# Tip radius and primary spacing of columnar dendrites

## Alloy, frame and conventions

A rod of dilute Al–Cu alloy with copper content $C_0$ is drawn through a fixed temperature gradient. It solidifies steadily at speed $V$. The coordinate $z$ points from solid to liquid, and the frame moves with the growth front. The following conventions hold throughout.

- $C$ is the copper content of the liquid in wt%. The solid that forms from it has content $kC$, with a constant $k<1$.
- The liquidus is straight with slope $m<0$, so $m=-|m|$.
- The interface temperature is $T=T_m+mC-\Gamma\kappa$, where $T_m$ is the melting point of the pure solvent and $\Gamma$ is the isotropic Gibbs–Thomson coefficient. The curvature $\kappa$ is the sum of both principal curvatures, counted positive where solid bulges into liquid.
- The temperature varies as $Gz$ with one gradient $G>0$ in both phases. It is not disturbed by latent heat or by the shape of the front.
- Copper diffuses in the liquid with coefficient $D$. Diffusion in the solid and convection are left out.

The equilibrium freezing range and the Péclet number of a tip of radius $R$ are

$$\Delta T_0=\frac{|m|C_0(1-k)}{k},\qquad \mathrm{Pe}=\frac{RV}{2D}.$$

The trunks form a hexagonal array, and $\lambda_1$ is the distance between the axes of nearest neighbours. For $\mathrm{Pe}\ll1$ and $G\ll k\Delta T_0V/D$ the results to be derived are

$$R=2\pi\sqrt{\frac{D\Gamma}{k\,\Delta T_0V}},\qquad
\lambda_1=\sqrt{\frac{3\Delta T_0R}{G}}=\sqrt{6\pi}\left(\frac{\Delta T_0D\Gamma}{k}\right)^{1/4}V^{-1/4}G^{-1/2}.$$

The coefficient is $\sqrt{6\pi}$ = 4.3.

Both derivations use solute conservation at the interface. If the front lies at $z=h(x,t)$, the solute rejected by the advancing solid must diffuse away:

$$-D\left(\partial_zC-h_x\,\partial_xC\right)=(V+h_t)(1-k)C\quad\text{at } z=h. \tag{1}$$

Subscripts on $h$ denote derivatives.

## First derivation: a neutral normal mode and an ellipsoid

**Reference front.** Let $C^*$ be the liquid composition at the dendrite tip. The tip is represented by a planar front with this composition and the same speed. The steady diffusion equation in the moving frame is

$$D\nabla^2C+V\,\partial_zC=0, \tag{2}$$

and a planar solution that satisfies (1) is

$$\bar C(z)=C^*\left[k+(1-k)e^{-Vz/D}\right],\qquad
G_c=\bar C'(0)=-\frac{V(1-k)C^*}{D}.$$

The product $mG_c$ is positive because both factors are negative.

**Neutral corrugation.** Let the front be $h=\varepsilon\cos\omega x$, independent of time, with small $\varepsilon$. The field becomes

$$C=\bar C(z)+B\,e^{-qz}\cos\omega x,\qquad
q=\frac{V}{2D}+\sqrt{\left(\frac{V}{2D}\right)^2+\omega^2}.$$

This $q$ is the root of $q^2-Vq/D-\omega^2=0$ for which the disturbance decays into the liquid. Since $\bar C''(0)=-VG_c/D$, the terms of first order in (1) give

$$V(1-k)(G_c\varepsilon+B)=VG_c\varepsilon+DqB,$$

and therefore

$$B=-\frac{kVG_c\,\varepsilon}{Dq-V(1-k)}.$$

The liquid composition along the front then varies by $(G_c\varepsilon+B)\cos\omega x=G_c\xi_c\,\varepsilon\cos\omega x$, where

$$\xi_c=\frac{Dq-V}{Dq-V(1-k)}
=1-\frac{2k}{\sqrt{1+(2D\omega/V)^2}-1+2k}.$$

To first order the curvature is $\kappa=-h_{xx}=\omega^2\varepsilon\cos\omega x$. The temperature condition at the interface requires $G=mG_c\xi_c-\Gamma\omega^2$. The neutral wavelength $\Lambda_i=2\pi/\omega$ is thus

$$\Lambda_i=2\pi\sqrt{\frac{\Gamma}{mG_c\xi_c-G}}. \tag{3}$$

**Selection.** The marginal-stability hypothesis sets the tip radius equal to this wavelength, $R=\Lambda_i$. Then $2D\omega/V=2\pi/\mathrm{Pe}$, and (3) becomes an implicit equation for $R$:

$$R=2\pi\sqrt{\frac{\Gamma}{mG_c\xi_c-G}},\qquad
\xi_c=1-\frac{2k}{\sqrt{1+(2\pi/\mathrm{Pe})^2}-1+2k}. \tag{4}$$

The tip composition follows from Ivantsov's solution for a paraboloid of uniform surface composition that grows steadily into an unbounded liquid of content $C_0$:

$$C^*=\frac{C_0}{1-(1-k)\,\mathrm{Iv}(\mathrm{Pe})},\qquad
\mathrm{Iv}(p)=p\,e^{p}\int_p^\infty\frac{e^{-t}}{t}\,dt. \tag{5}$$

**Low Péclet number.** As $\mathrm{Pe}\to0$ the square root in (4) grows without bound, so $\xi_c\to1$. The integral in (5) grows as $\ln(1/p)$, so $\mathrm{Iv}\to0$ and $C^*\to C_0$. Hence

$$mG_c\xi_c\to\frac{|m|(1-k)C_0V}{D}=\frac{k\,\Delta T_0V}{D}.$$

With $G$ small against this quantity, (4) reduces to

$$R=2\pi\sqrt{\frac{D\Gamma}{k\,\Delta T_0V}}. \tag{6}$$

**Length of the dendrite.** The tip lies below the liquidus temperature of the alloy by $|m|(C^*-C_0)+2\Gamma/R$. The first term vanishes relative to $\Delta T_0$ because $C^*\to C_0$. Equation (6) turns the second into

$$\frac{2\Gamma}{R}=\frac{k\,\Delta T_0\,\mathrm{Pe}}{\pi^2},$$

which vanishes relative to $\Delta T_0$ as well. In the limit the tip is therefore at the liquidus temperature of $C_0$. The root, where the last liquid freezes, is taken to be at the solidus temperature of $C_0$. The two temperatures differ by $|m|(C_0/k-C_0)=\Delta T_0$, so the distance from tip to root is $a=\Delta T_0/G$.

**Spacing.** The envelope of the dendrite is taken as half an ellipsoid of revolution with axial semi-axis $a$ and lateral semi-axis $w$. At depth $s$ behind the tip its radius $r$ obeys

$$r^2=w^2\left(\frac{2s}{a}-\frac{s^2}{a^2}\right).$$

Near the tip this is $r^2\approx2(w^2/a)s$, the profile of a surface with radius of curvature $R=w^2/a$.

In a hexagonal array the points farthest from all axes are the centres of equilateral triangles with side $\lambda_1$. They lie at the distance $\lambda_1/\sqrt3$ from the three nearest axes. The last liquid sits there, so $w=\lambda_1/\sqrt3$ at the root. It follows that

$$R=\frac{\lambda_1^2}{3a},\qquad
\lambda_1=\sqrt{3aR}=\sqrt{\frac{3\Delta T_0R}{G}}. \tag{7}$$

Inserting (6) gives

$$\lambda_1^2=\frac{3\Delta T_0}{G}\,2\pi\sqrt{\frac{D\Gamma}{k\,\Delta T_0V}}
=\frac{6\pi}{G}\sqrt{\frac{\Delta T_0D\Gamma}{kV}},$$

and its square root is the stated spacing.

## Second derivation: Green's identity and a thickening law

This route works from the start on lengths small against $D/V$. It obtains a growth rate from an integral over the front, without solving for the disturbed field.

**Integral condition.** On these lengths the liquid composition is taken to obey Laplace's equation, $\nabla^2C=0$. Let $h=\varepsilon(t)\cos\omega x$ with $\dot\varepsilon=\sigma\varepsilon$ and wavelength $\Lambda=2\pi/\omega$. The function $\psi=e^{-\omega z}\cos\omega x$ is also harmonic.

Green's second identity is applied to $C$ and $\psi$ in a strip of liquid one wavelength wide. The side contributions cancel by periodicity. The far contribution vanishes because $\psi$ decays exponentially while $C$ varies at most linearly with $z$. What remains is the integral along the front:

$$\int_0^\Lambda\left[\psi\left(\partial_zC-h_x\partial_xC\right)
-C\left(\partial_z\psi-h_x\partial_x\psi\right)\right]_{z=h}dx=0. \tag{8}$$

Both boundary quantities are known. Equation (1) supplies the first bracket, and the interface temperature supplies the composition:

$$C|_{z=h}=C^*+\hat C\cos\omega x,\qquad
\hat C=-\frac{(G+\Gamma\omega^2)\,\varepsilon}{|m|}.$$

**Evaluation.** To first order, $\psi|_{z=h}=\cos\omega x-\omega\varepsilon\cos^2\omega x$. With (1), the first part of (8) contributes

$$-\frac{1-k}{D}\left[C^*(\sigma-V\omega)\varepsilon+V\hat C\right]\frac{\Lambda}{2}.$$

In the second part the uniform composition $C^*$ drops out, because the net flux of the harmonic function $\psi$ through the front is zero. The variation of composition contributes $\omega\hat C\Lambda/2$. The sum must vanish:

$$-\frac{(1-k)C^*}{D}(\sigma-V\omega)\varepsilon+\hat C\left[\omega-\frac{(1-k)V}{D}\right]=0. \tag{9}$$

The second term in the last bracket, divided by the first, is $(1-k)V\Lambda/(2\pi D)$. For $\Lambda\le R$ this is at most $(1-k)\mathrm{Pe}/\pi$, which tends to zero with $\mathrm{Pe}$. Without that term,

$$\sigma=\omega\left[V-\frac{D(G+\Gamma\omega^2)}{|m|(1-k)C^*}\right]. \tag{10}$$

**Tip composition from a hemispherical cap.** Let the tip be a hemisphere of radius $R$, surrounded by the quasi-static field $C_0+(C^*-C_0)R/r$, where $r$ is now the distance from its centre. The advancing cap sweeps the volume $\pi R^2V$ per unit time and rejects solute at the rate $\pi R^2V(1-k)C^*$. Diffusion carries away $2\pi R^2D(C^*-C_0)/R$. The balance gives

$$C^*-C_0=(1-k)\,C^*\,\mathrm{Pe}, \tag{11}$$

so $C^*\to C_0$ as $\mathrm{Pe}\to0$. The denominator in (10) then becomes $k\Delta T_0$. With $G\ll k\Delta T_0V/D$ the growth rate is

$$\sigma=V\omega\left[1-\left(\frac{\Lambda_i}{\Lambda}\right)^2\right],\qquad
\Lambda_i=2\pi\sqrt{\frac{D\Gamma}{k\,\Delta T_0V}}. \tag{12}$$

**Selection.** Two premises fix the radius. A tip of radius $R$ has room for corrugations with $\Lambda\le R$, and the tip that forms is the largest on which none of them grows. By (12), corrugations longer than $\Lambda_i$ grow and shorter ones decay. The largest admissible radius is therefore $R=\Lambda_i$, which is (6).

**Thickening of a trunk.** Now consider a cross-section fixed in the sample, and let $t$ be the time since the tip passed through it. The tip lies at depth $s=Vt$ ahead of the section. Near a tip of radius $R$ the section has $r^2\approx2RVt$, so its area $A=\pi r^2$ starts to grow at the rate $2\pi RV$.

The tip undercooling again vanishes relative to $\Delta T_0$, now by (11) and (6), and the root is again placed at the solidus temperature of $C_0$. The section cools at the rate $GV$, so it freezes during the time

$$t_f=\frac{\Delta T_0}{GV}.$$

The thickening rate is taken to fall linearly from its initial value to zero at $t_f$. The final area is

$$A(t_f)=\int_0^{t_f}2\pi RV\left(1-\frac{t}{t_f}\right)dt=\pi RVt_f.$$

Here $A$ is the area of the full circle, including parts that overlap the circles of neighbouring trunks. The last liquid vanishes when the circle reaches the points at distance $\lambda_1/\sqrt3$ from the axis, so $A(t_f)=\pi\lambda_1^2/3$. Equating the two areas gives

$$\lambda_1^2=3RVt_f=\frac{3\Delta T_0R}{G},$$

which is (7). With $R$ from (12), the stated spacing follows again. Any other thickening law whose time average is half the initial rate leads to the same $\lambda_1$.

## What each route assumes

Both routes share the conventions of the first section: a straight liquidus, constant $k$, isotropic $\Gamma$, a fixed linear temperature field, and no solid diffusion or convection. Both also place the root at the solidus temperature of $C_0$ and the last liquid at the points farthest from the axes. Their other premises differ as follows.

| Step | First route | Second route |
|---|---|---|
| Solute field | steady diffusion in the moving frame | Laplace's equation on lengths small against $D/V$ |
| Stability | stationary normal mode | growth rate from Green's identity |
| Tip composition | Ivantsov paraboloid | hemispherical cap |
| Selection | tip radius equals neutral wavelength | largest tip without a growing corrugation |
| Envelope | half an ellipsoid | linearly falling thickening rate |

The first route yields (4) before any limit is taken, so it also gives a radius at finite $\mathrm{Pe}$ and $G$. The second route yields the sign of the growth rate on either side of $\Lambda_i$, which the stationary mode does not provide.

The routes are not independent in every premise. Both selection rules equate $R$ with a wavelength of a planar front, and the factor $2\pi$ in (6) rests on this. The linear thickening law integrates to $r^2=2Rs-Rs^2/a$, which is the ellipsoid of the first route. The factor 3 in (7) therefore rests on equivalent envelopes, reached from different premises.

The two small quantities can be written in terms of the growth conditions:

$$\mathrm{Pe}=\pi\sqrt{\frac{\Gamma V}{k\,\Delta T_0D}},\qquad
g=\frac{GD}{k\,\Delta T_0V}.$$

Raising $V$ increases the first and decreases the second. The limit thus applies in the window $GD/(k\Delta T_0)\ll V\ll k\Delta T_0D/\Gamma$.

## A model Bridgman rod

Take a model rod of the Al–Cu kind with 4 wt% copper, drawn at 50 µm/s through a gradient of 5 K/mm. The alloy parameters are assumed: $|m|$ = 2.5 K per wt%, $k$ = 0.15, $D$ = 3 × 10⁻⁹ m²/s and $\Gamma$ = 2 × 10⁻⁷ K m. The results below belong to this model.

The freezing range is $\Delta T_0$ = 56.7 K. Equation (6) gives $R$ = 7.47 µm, and (7) gives $\lambda_1$ = 504 µm. The distance from tip to root is 11.3 mm.

The small quantities are $\mathrm{Pe}$ = 0.062 and $g$ = 0.035, both below one tenth. Solving (4) and (5) together without taking the limit gives $R$ = 7.11 µm, which is 4.7 % below the value from (6).

The reduction of (4) to (6) is illustrated by the tip radius from (4) and (5), divided by the value from (6) at the same drawing speed. The copper content of 4 wt%, the gradient of 5 K/mm and the alloy parameters are held fixed. The full radius is larger than the limit at the slow end, where $g$ is no longer small, and falls increasingly below it as $V$ and with it $\mathrm{Pe}$ rise.

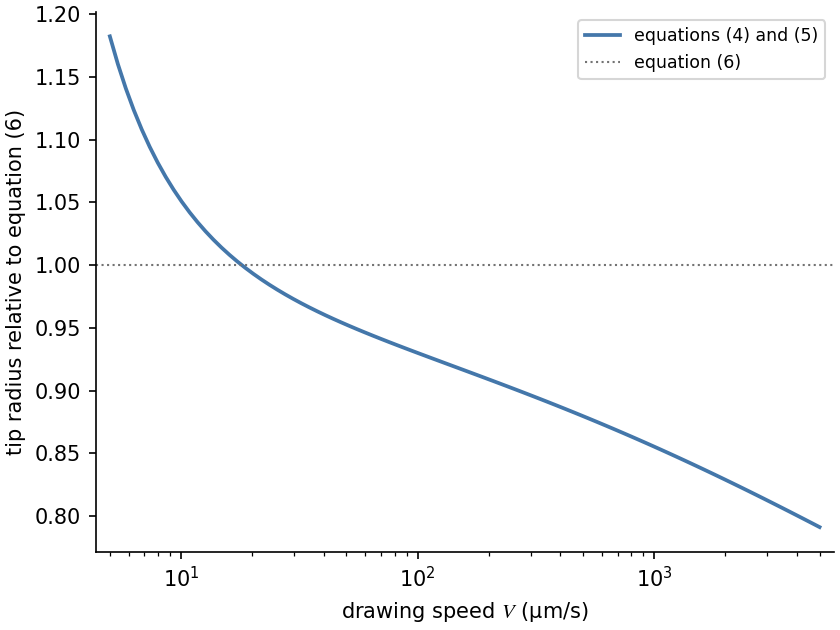

Within the window, the scaling laws show how the two controls act. A fourfold gradient halves $\lambda_1$ and leaves $R$ unchanged. A sixteenfold speed also halves $\lambda_1$, but it reduces $R$ to one quarter. At fixed $V$ and $G$, a higher copper content refines the tip as $C_0^{-1/2}$ and widens the spacing as $C_0^{1/4}$, because $\Delta T_0$ is proportional to $C_0$.